A thin silicon fin sorts its conduction electrons into two ladders of levels. Two valleys (Δ2) have a heavy mass across the fin and closely spaced levels; four (Δ4) have a light mass and widely spaced ones. The curves come from a hard-wall, effective-mass model with (100) sidewalls, a flat potential and few electrons. Read such a figure by asking which shortcut each ladder allows.

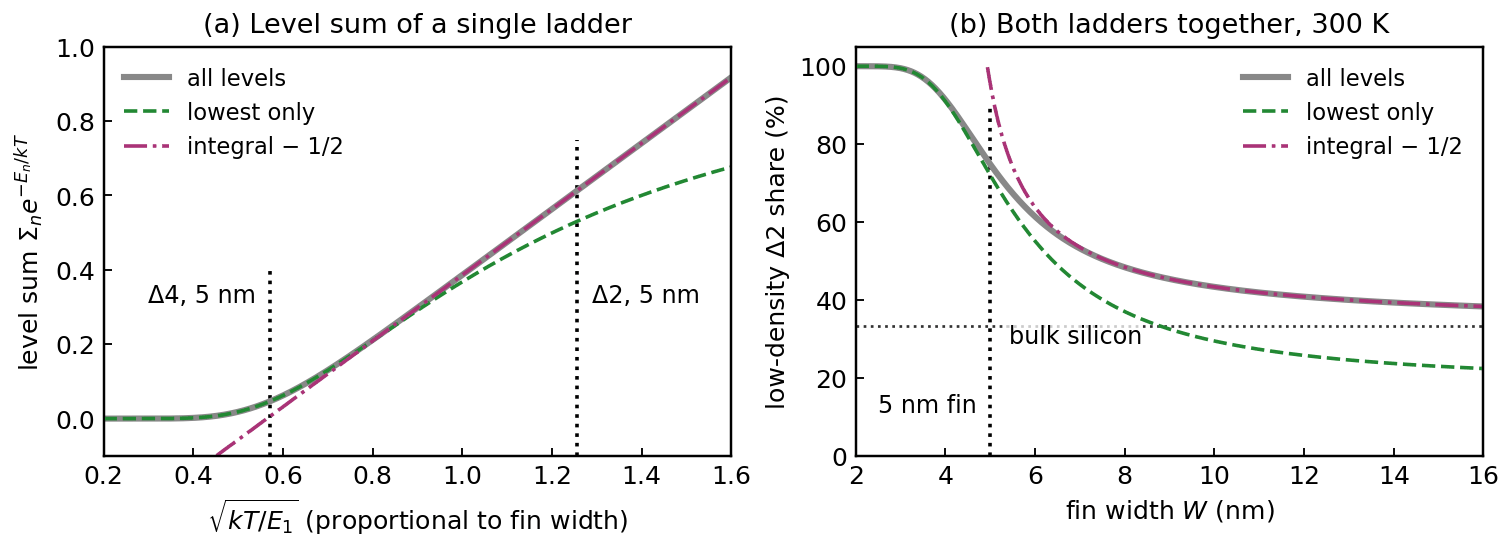

**Step 1: one ladder.** In (a), grey adds the Boltzmann factors of all levels $E_n$. Green keeps only the lowest, $E_1$; magenta replaces the sum by an integral minus ½. The shortcuts trade places near 0.8 on the horizontal axis: green is good to the left, magenta to the right.

**Step 2: two ladders, one fin.** The dotted lines mark the same 5 nm fin, yet they fall on opposite sides of 0.8. So take Δ4 from green, about 0.05, and read the Δ2 height $h$ from magenta. With the factor 0.23 for valley number and in-plane states, the population ratio is

$$R=\frac{N_{\Delta2}}{N_{\Delta4}}\approx\frac{0.23\,h}{0.05}.$$

Compute the Δ2 share, $R/(1+R)$, and check it against grey at 5 nm in (b). Two shortcuts, each used where it holds, replace the full sum.

**Step 3: one shortcut for both.** Magenta in (b) uses the integral for Δ4 too. Find its height at the Δ4 line in (a): that number is now the denominator of $R$, which explains the steep climb in (b) near 5 nm.

**Step 4: turn 0.8 into widths.** The horizontal axis of (a) scales with width. Δ4, at 0.57 for 5 nm, reaches 0.8 at $5\times0.8/0.57\approx7$ nm. Look there in (b): magenta has joined grey. Δ2, at 1.26, passes 0.8 already near 3.2 nm. Between these widths, the two ladders need different shortcuts.

**Step 5: the wide end.** Green sinks below the bulk line because it omits the excited levels, and Δ2, with its closer spacing, loses more of them. The bulk share of one third is a property of whole ladders.